A beam of fast charged atoms can carve a flat surface into regular ripples, a few tens of nanometres from crest to crest. In a simple model of this process, with chosen rather than measured material values, two effects compete. A push makes the ripple grow in proportion to its amplitude, which is half the height from valley to crest. A brake grows with the cube of the amplitude: double the ripple, and the brake is eight times as strong.

While the ripple is tiny, the brake hardly matters. Follow the red curve in the left panel from 0.01 to 0.1 nm. This tenfold growth takes about 4600 seconds.

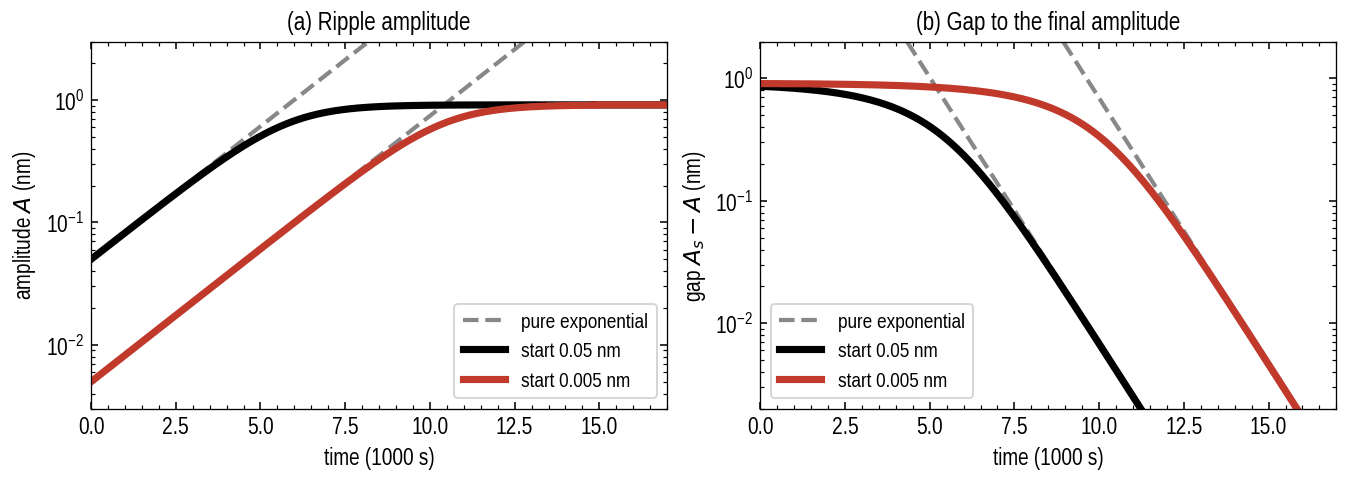

The right panel measures something else: how much amplitude is still missing from the final value. Can the first speed tell us the second?

At the final amplitude, push and brake are equal. Now take a ripple that is 1% too small. Its push is 1% weaker, but its brake is about 3% weaker, because of the cube. The push therefore wins by about 2%, twice the percentage that is missing. So the gap should close at twice the rate of the early growth, and shrinking tenfold should take half as long.

Test this on the dashed line that runs into the black curve in the right panel. Read the time where it passes 1 nm, then where it passes 0.1 nm, and subtract. The red curve, which started from a ripple ten times smaller, ends up falling just as steeply, only later.

The comparison also works backwards. With a brake that followed the square of the amplitude, the same 1% argument would leave a surplus of only 1%, and both times would be equal. With a fifth power, the gap would close four times as fast as the ripple first grew. So for a single brake of this kind, two stopwatch readings, one near the start and one near the end, reveal its power. They don't reveal its cause: a brake acting on the steepness of the slopes can follow the same cube.